\section*{Premises and statement}

\paragraph{The chain.}
A real orbital $\phi$, normalised to one, is repeated along a line with spacing $a$, so that $\phi_n(\mathbf r)=\phi(\mathbf r-na\hat{\mathbf x})$ for every integer $n$. The Fock operator $\hat f$ is taken as given, real, Hermitian and invariant under translation by $a$. The matrices $\mathbf S$ and $\mathbf F$ then have the elements
\begin{equation}
\langle\phi_m|\phi_n\rangle = s_{n-m},\qquad \langle\phi_m|\hat f|\phi_n\rangle = f_{n-m}.
\end{equation}
Here $s_0=1$, $s_{-n}=s_n$ and $f_{-n}=f_n$, and both sequences are assumed absolutely summable. An orbital $\psi=\sum_n c_n\phi_n$ of energy $\varepsilon$ obeys the Roothaan equations $\mathbf Fc=\varepsilon\mathbf Sc$. The wave number $k$ enters through $\theta=ka$, with $-\pi\le\theta\le\pi$.

\paragraph{Two special cases.}
The \emph{nearest-neighbour model} has $f_0=\alpha$, $f_1=\beta$ and $s_1=s$ with $|s|<1/2$, and all more distant elements are zero. We abbreviate $\gamma=\beta-\alpha s$. The \emph{Gaussian chain} has $\phi=(2g/\pi)^{3/4}e^{-gr^2}$ and keeps all overlaps. The identity $r^2+|\mathbf r-\mathbf R|^2=2|\mathbf r-\mathbf R/2|^2+R^2/2$ gives the overlap $e^{-gR^2/2}$ at distance $R$, so that
\begin{equation}\label{eq:gauss}
s_n = q^{n^2},\qquad q = e^{-\lambda/2},\qquad \lambda = ga^2 .
\end{equation}

\paragraph{Linear dependence of infinitely many functions.}
The squared norm of $\psi$ is $c^\dagger\mathbf Sc$. Define
\begin{equation}\label{eq:sigma}
\sigma = \inf_c \frac{c^\dagger\mathbf Sc}{c^\dagger c},
\end{equation}
where $c$ runs over nonzero vectors with finitely many nonzero entries. If $\sigma=0$, there are combinations with $c^\dagger c=1$ and arbitrarily small norm, and the basis is called linearly dependent. The onset of linear dependence is the approach of $\sigma$ to zero as a parameter is varied.

\paragraph{What is to be derived.}
The nearest-neighbour band, its width $W$ and the midpoint $\bar\varepsilon$ of its edges are
\begin{equation}\label{eq:band}
\varepsilon = \frac{\alpha+2\beta\cos ka}{1+2s\cos ka},\qquad W = \frac{4|\gamma|}{1-4s^2},\qquad \bar\varepsilon = \alpha-\frac{4\gamma s}{1-4s^2}.
\end{equation}
For overlaps of any range,
\begin{equation}\label{eq:min}
\sigma = \min_\theta S(\theta),\qquad S(\theta) = \sum_n s_n e^{in\theta}.
\end{equation}
For the Gaussian chain the minimum lies at the zone edge $\theta=\pi$, and
\begin{equation}\label{eq:onset}
\sigma \simeq \sigma_0 = 2\sqrt{\frac{2\pi}{ga^2}}\,\exp\Bigl(-\frac{\pi^2}{2ga^2}\Bigr),
\end{equation}
where $\simeq$ means that the ratio tends to one as $ga^2\to0$.

\section*{Route A: Bloch sums and Poisson summation}

\paragraph{One substitution diagonalises both matrices.}
Insert $c_n=e^{in\theta}$ into row $m$ of the Roothaan equations and sum over $n-m$ in place of $n$. The factor $e^{im\theta}$ cancels, and every row gives the same condition. Where $S(\theta)>0$ it reads
\begin{equation}\label{eq:ratio}
\varepsilon(\theta) = \frac{F(\theta)}{S(\theta)},\qquad F(\theta) = \sum_n f_n e^{in\theta}.
\end{equation}
No energy is missed, because the waves $e^{in\theta}$ are complete for square-summable sequences. In the nearest-neighbour model $F=\alpha+2\beta\cos\theta$ and $S=1+2s\cos\theta$, which is the band in \eqref{eq:band}.

\paragraph{Why the extremes lie at the centre and the edge.}
With $x=\cos\theta$, subtraction of $\alpha$ and differentiation give
\begin{equation}\label{eq:shifted}
\varepsilon-\alpha = \frac{2\gamma x}{1+2sx},\qquad \frac{d\varepsilon}{dx} = \frac{2\gamma}{(1+2sx)^2}.
\end{equation}
Since $|s|<1/2$, the denominator stays positive on $-1\le x\le1$ and the derivative keeps one sign. The band edges are therefore
\begin{equation}\label{eq:edges}
\varepsilon(0) = \alpha+\frac{2\gamma}{1+2s},\qquad \varepsilon(\pi) = \alpha-\frac{2\gamma}{1-2s}.
\end{equation}
Their difference is $4\gamma/(1-4s^2)$ and their mean is $\alpha-4\gamma s/(1-4s^2)$, which completes \eqref{eq:band}.

\paragraph{Why $\gamma$ sets the width.}
Adding a constant $V$ to $\hat f$ changes $\alpha$ to $\alpha+V$ and $\beta$ to $\beta+Vs$. Thus for $s\ne0$ the value of $\beta$, and even its sign, depends on the zero of energy. The combination $\gamma$ is unchanged, and so is $W$. The band is flat when $\beta=\alpha s$.

\paragraph{In what sense the band is asymmetric.}
By \eqref{eq:shifted}, a band with $\gamma\ne0$ crosses $\alpha$ at $\theta=\pm\pi/2$, so half of the states lie on each side of $\alpha$. For $s\ne0$ the two halves have different widths, by \eqref{eq:edges}. For $\gamma<0$ and $s>0$ the top of the band is at the zone edge, and its distance from $\alpha$ exceeds that of the bottom by the factor $(1+2s)/(1-2s)$.

\paragraph{Why the minimum of $S(\theta)$ is the measure of independence.}
Put $\tilde c(\theta)=\sum_n c_ne^{-in\theta}$. Inserting the Fourier coefficients $s_n$ of $S(\theta)$ into the quadratic form, and using Parseval's theorem, gives
\begin{equation}
c^\dagger\mathbf Sc = \int_{-\pi}^{\pi} S(\theta)|\tilde c|^2\frac{d\theta}{2\pi},\qquad c^\dagger c = \int_{-\pi}^{\pi}|\tilde c|^2\frac{d\theta}{2\pi}.
\end{equation}
The quotient in \eqref{eq:sigma} is a weighted mean of $S(\theta)$, so $\sigma\ge\min S$. For the reverse inequality take $c_n=e^{in\theta}/\sqrt N$ on $N$ consecutive sites and zero elsewhere. There are $N-|n|$ pairs of these sites with index difference $n$, hence
\begin{equation}
c^\dagger\mathbf Sc = \sum_{|n|<N}\Bigl(1-\frac{|n|}{N}\Bigr)s_ne^{in\theta}.
\end{equation}
By absolute summability this tends to $S(\theta)$ as $N\to\infty$, so $S(\theta)$ is the squared norm per site of the Bloch sum. Choosing the $\theta$ at which the continuous function $S$ is smallest proves \eqref{eq:min}.

\paragraph{What a small minimum does to the energies.}
Let the overlaps carry real symmetric errors $\delta s_n$ with $\sum_n|\delta s_n|=\Delta$. Then $S(\theta)$ changes by at most $\Delta$ and stays positive if $\Delta<\sigma$. At fixed $F(\theta)$, \eqref{eq:ratio} gives $|\delta\varepsilon|\le|\varepsilon|\Delta/(\sigma-\Delta)$. To keep the bound on the relative error $|\delta\varepsilon/\varepsilon|$ fixed, $\Delta$ must shrink in proportion to $\sigma$.

\paragraph{Turning the Gaussian sum into positive terms.}
For a smooth, rapidly decreasing function $u$, Poisson's formula equates $\sum_nu(n)$ with $\sum_m\int u(y)e^{-2\pi imy}dy$. With $u(y)=e^{-\lambda y^2/2+i\theta y}$ each integral is Gaussian, and
\begin{equation}\label{eq:poisson}
S(\theta) = \sqrt{\frac{2\pi}{\lambda}}\sum_m\exp\Bigl[-\frac{(\theta-2\pi m)^2}{2\lambda}\Bigr].
\end{equation}
Each term is proportional to $e^{-p^2/(2g)}$, the squared Fourier transform of the orbital at $p=k-2\pi m/a$. All terms are positive, so $\sigma>0$ for every $\lambda>0$.

\paragraph{Locating the minimum for diffuse functions.}
As $S$ is even, it suffices to put $\theta=\pi-\delta$ with $0\le\delta\le\pi$. Pairing the terms $m$ and $1-m$ in \eqref{eq:poisson} gives
\begin{equation}\label{eq:paired}
S(\pi-\delta) = 2\sqrt{\frac{2\pi}{\lambda}}\sum_{l=1,3,\dots}e^{-l^2\pi^2/(2\lambda)}\Bigl[e^{-\delta^2/(2\lambda)}\cosh\frac{l\pi\delta}{\lambda}\Bigr].
\end{equation}
Let $\lambda\le4$, and write $v=\pi\delta/\lambda$ and $v_0=\pi^2/\lambda$. The ratio $(\ln\cosh v)/v^2$ decreases with $v$ because $(\tanh v)/v$ does, so $\ln\cosh v\ge(\delta/\pi)^2\ln\cosh v_0$. Since $v_0\ge\pi^2/4>2\ln2$, we have $\ln\cosh v_0>v_0-\ln2>v_0/2$. Together these give $\ln\cosh v\ge\delta^2/(2\lambda)$. Every bracket in \eqref{eq:paired} is therefore at least one, which is its value at $\delta=0$.

\paragraph{Locating it for compact functions.}
For $\lambda\ge4$ use the direct series and the inequality $1-\cos n\delta\le n^2(1-\cos\delta)$. Dropping the non-negative terms with odd $n\ge3$ leaves
\begin{equation}
\begin{split}
S(\pi-\delta)-S(\pi) &= 2\sum_{n\ge1}(-1)^{n+1}q^{n^2}(1-\cos n\delta)\\
&\ge 2q(1-\cos\delta)\Bigl[1-\sum_{n=2,4,\dots}n^2q^{n^2-1}\Bigr].
\end{split}
\end{equation}
The last sum is largest at $\lambda=4$, where it equals 0.0099, so the bracket is positive. The minimum thus lies at the zone edge for all $\lambda$.

\paragraph{The value at the edge.}
Setting $\delta=0$ and $l=2m+1$ in \eqref{eq:paired} gives
\begin{equation}\label{eq:edgesum}
\sigma = \sigma_0\sum_{m\ge0}e^{-2\pi^2m(m+1)/\lambda},\qquad 1 < \frac{\sigma}{\sigma_0} < \frac{1}{1-e^{-4\pi^2/\lambda}}.
\end{equation}
The upper bound follows from $m(m+1)\ge2m$ and the geometric series. It tends to one as $\lambda\to0$, which proves \eqref{eq:onset}. The leading factor 2 in $\sigma_0$ counts the two plane waves $p=\pm\pi/a$, which have equal weight at the edge.

\section*{Route B: a recurrence and a factorisation in real space}

\paragraph{One matrix carries the whole problem.}
Take an open chain of $N\ge2$ sites with nearest-neighbour elements. Let $X_N$ have the entries $1/2$ on the two diagonals next to the main one, and zeros elsewhere. Then
\begin{equation}\label{eq:linear}
\mathbf F_N = \alpha+2\beta X_N,\qquad \mathbf S_N = 1+2sX_N,
\end{equation}
so each eigenvector of $X_N$ solves the Roothaan equations. Expanding $D_N=\det(2x-2X_N)$ along its last row gives
\begin{equation}\label{eq:rec}
D_N = 2xD_{N-1}-D_{N-2},\qquad D_0 = 1,\qquad D_1 = 2x.
\end{equation}
For $x=\cos\theta$ the addition theorem of the sine shows that $D_N=\sin[(N+1)\theta]/\sin\theta$. This polynomial of degree $N$ in $x$ vanishes at the $N$ distinct points $x_j=\cos\theta_j$, where $\theta_j=j\pi/(N+1)$ and $j=1,\dots,N$. These are all the eigenvalues, and the energies are
\begin{equation}\label{eq:levels}
\varepsilon_j = \frac{\alpha+2\beta x_j}{1+2sx_j}.
\end{equation}
The angles $\theta_j$ fill the interval from $0$ to $\pi$ densely as $N\to\infty$. With the label $ka=\theta_j$, the levels trace out the band in \eqref{eq:band}.

\paragraph{Width and asymmetry from pairs of levels.}
Two levels with eigenvalues $x$ and $x'$ differ by $2\gamma(x-x')/[(1+2sx)(1+2sx')]$, so the levels are ordered monotonically in $x$. The eigenvalues come in pairs $\pm x$, because $x_{N+1-j}=-x_j$. The outermost pair has $\xi=\cos[\pi/(N+1)]$, and
\begin{equation}
\varepsilon_1-\varepsilon_N = \frac{4\gamma\xi}{1-4s^2\xi^2},\qquad \frac{\varepsilon_1+\varepsilon_N}{2} = \alpha-\frac{4\gamma s\xi^2}{1-4s^2\xi^2}.
\end{equation}
The limit $\xi\to1$ gives $W$ and $\bar\varepsilon$. For $N=2$, where $\xi=1/2$, the two levels are $(\alpha\pm\beta)/(1\pm s)$.

\paragraph{Where the bound on $s$ comes from.}
The smallest eigenvalue of $\mathbf S_N$ is $1-2|s|\xi$. A pair of sites therefore admits any $|s|<1$, but the admissible range shrinks with increasing length. For $|s|>1/2$ a sufficiently long chain has a negative eigenvalue. A squared norm cannot be negative, so no infinite chain of orbitals has such an overlap together with vanishing overlaps at all greater distances.

\paragraph{Passing to the infinite chain.}
On square-summable sequences define the shift $(Uc)_n=c_{n+1}$ and the self-adjoint operator $X=(U+U^{-1})/2$. The shift preserves norms, so the spectrum of $X$ lies in $[-1,1]$. By \eqref{eq:rec}, the eigenvectors of $X_N$ have the components $c_n=\sin n\theta_j$, with $c^\dagger c=(N+1)/2$. Extend such a vector by zeros. Then $(X-x_j)c$ vanishes except at the sites $0$ and $N+1$, where its entries have magnitude at most $1/2$. Hence
\begin{equation}
\frac{\|(X-x_j)c\|^2}{\|c\|^2} \le \frac{1}{N+1}.
\end{equation}
Every point of $[-1,1]$ is a limit of such $x_j$ as $N\to\infty$, and so has approximate eigenvectors with vanishing residual. The spectrum of $X$ is the whole interval.

\paragraph{Overlaps of any range are functions of $X$.}
The operators $Y_n=U^n+U^{-n}$ satisfy $Y_{n+1}=2XY_n-Y_{n-1}$, with $Y_0=2$ and $Y_1=2X$. This is the recurrence of the Chebyshev polynomials $T_n$, so $Y_n=2T_n(X)$. As $\mathbf S=\sum_ns_nU^n$, it follows that
\begin{equation}
\mathbf S = P(X),\qquad P(x) = 1+2\sum_{n\ge1}s_nT_n(x).
\end{equation}
The series converges uniformly on $[-1,1]$, where $|T_n|\le1$, so $P$ is continuous. By the spectral mapping theorem for bounded self-adjoint operators, the spectrum of $\mathbf S$ is the set of values of $P$ on that interval. Finite vectors are dense among the square-summable ones, so the variational principle identifies \eqref{eq:sigma} with the bottom of this spectrum. Finally $T_n(\cos\theta)=\cos n\theta$ gives $P(\cos\theta)=S(\theta)$, which proves \eqref{eq:min}.

\paragraph{The Gaussian chain is a product of nearest-neighbour chains.}
For $0<q<1$ and $z\ne0$, Jacobi's triple product identity states that
\begin{equation}
\sum_nq^{n^2}z^n = \prod_{j\ge1}(1-q^{2j})(1+q^{2j-1}z)(1+q^{2j-1}z^{-1}).
\end{equation}
Put $z+z^{-1}=2x$, so that $z^n+z^{-n}=2T_n(x)$. With the overlaps \eqref{eq:gauss} this becomes
\begin{equation}\label{eq:factor}
P(x) = \prod_{j\ge1}(1-q^{2j})\bigl(1+2q^{2j-1}x+q^{4j-2}\bigr).
\end{equation}
Each factor is a positive multiple of a nearest-neighbour form $1+2s'x$, with $s'=q^{2j-1}/(1+q^{4j-2})<1/2$. Each is therefore positive and increasing on $[-1,1]$. The minimum of the product lies at $x=-1$, the zone edge, for every $\lambda$.

\paragraph{The minimum as a product.}
At $x=-1$ the last bracket in \eqref{eq:factor} is $(1-q^{2j-1})^2$. One of its two factors combines with $1-q^{2j}$ to give $\prod_m(1-q^m)$. The other gives $\prod_m(1-q^m)/(1-q^{2m})=\prod_m(1+q^m)^{-1}$. Thus
\begin{equation}\label{eq:tanh}
\sigma = \prod_{m\ge1}\frac{1-q^m}{1+q^m} = \prod_{m\ge1}\tanh m\eta,\qquad \eta = \frac{\lambda}{4}.
\end{equation}
Every factor increases with $\lambda$, so $\sigma$ falls monotonically when the exponent or the spacing is reduced.

\paragraph{Removing the singularity before integrating.}
The logarithm of \eqref{eq:tanh} is a sum of values of $\ln\tanh y$ at the step $\eta$, and this function diverges at $y=0$. Define instead
\begin{equation}
w(y) = \ln\tanh y+\tfrac12\ln(1+y^{-2}) = \ln\frac{\tanh y}{y}+\tfrac12\ln(1+y^2).
\end{equation}
The function $w$ is smooth, vanishes at $y=0$ and decays as $1/(2y^2)$, and $w''$ is absolutely integrable. Integrating the series $\ln\tanh y=-2\sum_le^{-2ly}/l$, with $l$ odd and positive, term by term from zero to infinity gives $-\sum_ll^{-2}=-\pi^2/8$. Integration by parts turns the integral of the added term into $\int_0^\infty dy/(1+y^2)=\pi/2$. The trapezoidal rule with its remainder then gives
\begin{equation}
\sum_{m\ge1}w(m\eta) = \frac1\eta\Bigl(\frac\pi2-\frac{\pi^2}{8}\Bigr)+\rho,\qquad |\rho| \le \frac\eta8\int_0^\infty|w''|\,dy.
\end{equation}

\paragraph{Restoring the added term.}
Euler's product for the hyperbolic sine gives $\prod_m[1+(m\eta)^{-2}]=(\eta/\pi)\sinh(\pi/\eta)$. Subtract half of its logarithm from the sum of $w$. The terms $\pi/(2\eta)$ cancel, leaving
\begin{equation}
\ln\sigma = -\frac{\pi^2}{8\eta}+\frac12\ln\frac{2\pi}{\eta}-\frac12\ln\bigl(1-e^{-2\pi/\eta}\bigr)+\rho.
\end{equation}
The last two terms vanish as $\eta\to0$. With $\eta=ga^2/4$ the first two equal $\ln\sigma_0$, which proves \eqref{eq:onset} with its prefactor.

\section*{The simple cubic lattice}

\paragraph{Three directions multiply.}
Gaussians at the points $a(n_1,n_2,n_3)$ have the overlaps $q^{n_1^2+n_2^2+n_3^2}$ with the one at the origin. In route A the lattice sum factorises into $S(k_xa)S(k_ya)S(k_za)$. In route B the overlap operator is the Kronecker product of three chain operators, and its spectrum consists of the products of their spectral values. All factors are positive, so the minimum lies at the zone corner $(\pi/a)(1,1,1)$ and equals
\begin{equation}
\sigma_3 = \sigma^3 \simeq 8\Bigl(\frac{2\pi}{ga^2}\Bigr)^{3/2}\exp\Bigl(-\frac{3\pi^2}{2ga^2}\Bigr).
\end{equation}

\paragraph{A model in numbers.}
Take a simple cubic model of the anion sites of an oxide, with an assumed spacing of 3.0~\AA{} and an assumed exponent of 0.1~$a_0^{-2}$, where $a_0$ is the Bohr radius. All numbers below belong to this model. The nearest-neighbour overlap is $s=q=$ 0.2005. The table varies the exponent at fixed spacing.

\begin{center}
\begin{tabular}{ccccccc}
$ga_0^2$ & $\lambda$ & $1-2s$ & $\sigma$ by \eqref{eq:edgesum} & $\sigma$ by \eqref{eq:tanh} & $\sigma_0$ & $\log_{10}\sigma_3$\\ \hline
0.200 & 6.43 & 0.9196 & 0.9196 & 0.9196 & 0.9176 & -0.11\\
0.100 & 3.21 & 0.5990 & 0.6022 & 0.6022 & 0.6022 & -0.66\\
0.025 & 0.803 & -0.3383 & 0.0120 & 0.0120 & 0.0120 & -5.76
\end{tabular}
\end{center}

An assumed threshold $\sigma_3=10^{-d}$ with $d=$ 6 is reached at $\lambda=$ 0.778. At the model spacing this is an exponent of 0.0242~$a_0^{-2}$.

\paragraph{Truncation can imitate linear dependence.}
The truncated chain overlap $1-2s$ vanishes at $\lambda=2\ln2$, where the full sum is still 0.121. The divergence of $W$ as $s\to1/2$ at fixed $\gamma\ne0$ therefore does not mark a linear dependence of the Gaussians. In the cubic model, keeping the six nearest neighbours gives the corner value $1-6s=$ −0.203. This is negative, although the full value is $\sigma_3=$ 0.218.

The parameter $\lambda=ga^2$, which alone fixes the overlaps of the Gaussian chain, is varied in the figure to compare $\sigma$ with its asymptotic form $\sigma_0$ and the truncated value $1-2s$. For diffuse functions $\sigma$ follows $\sigma_0$ and approaches zero from above, while $1-2s$ turns negative; for compact functions $\sigma$ follows $1-2s$ towards one, while $\sigma_0$ falls below it. The model value $\lambda=$ 3.21 lies in the range where both approximations are close to the full result.

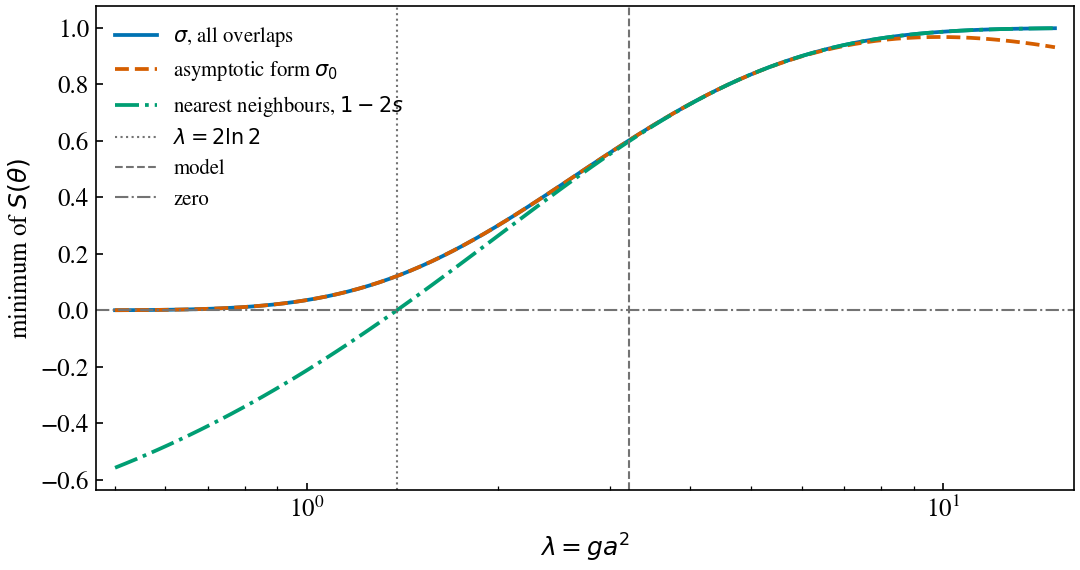

\paragraph{The band of one row.}
Give a single row of the model the assumed elements $\alpha=$ −10~eV and $\beta=$ −3~eV, keep the overlap $s$ above, and set more distant elements to zero. Then $\gamma=$ −0.995~eV, and by \eqref{eq:edges} the band runs from -11.42~eV to -6.68~eV. Its width is 4.74~eV, and its midpoint lies 0.95~eV above $\alpha$.

\section*{What each route assumes}

\paragraph{Both routes.}
There is one real orbital per site, the sites are equivalent, and the matrix elements are absolutely summable. The Fock operator is held fixed, so \eqref{eq:band} holds for given $\alpha$ and $\beta$ and does not determine their self-consistent values. That equation also needs the nearest-neighbour premise and $|s|<1/2$. Equations \eqref{eq:min} and \eqref{eq:onset} concern the basis alone and hold for any $\hat f$. Equation \eqref{eq:onset} needs identical Gaussians with all overlaps retained.

\paragraph{Route A.}
Translation symmetry of the infinite chain is used from the first step, and $k$ labels the eigenvalue of the translation. Completeness of the Fourier waves and Parseval's theorem give the band and the criterion. Poisson's formula is applied here to overlaps that are samples of a smooth, rapidly decreasing function. The position of the minimum needs a separate argument, and the remainder is bounded by \eqref{eq:edgesum}, exponentially in $1/\lambda$.

\paragraph{Route B.}
The levels \eqref{eq:levels} need no periodic boundary condition, but the end sites must have the same elements as the interior ones. The step \eqref{eq:linear} rests on the nearest-neighbour range: the open-chain matrix of second neighbours is $4X_N^2-2$ plus a unit entry at each end of the diagonal. Longer ranges are therefore treated on the infinite chain, with the spectral mapping theorem. The factorisation needs the form $s_n=q^{n^2}$ and Jacobi's identity. It gives the position of the minimum and the monotonic fall of $\sigma$ directly, and the trapezoidal rule bounds the remainder $\rho$ by a constant times $\lambda$.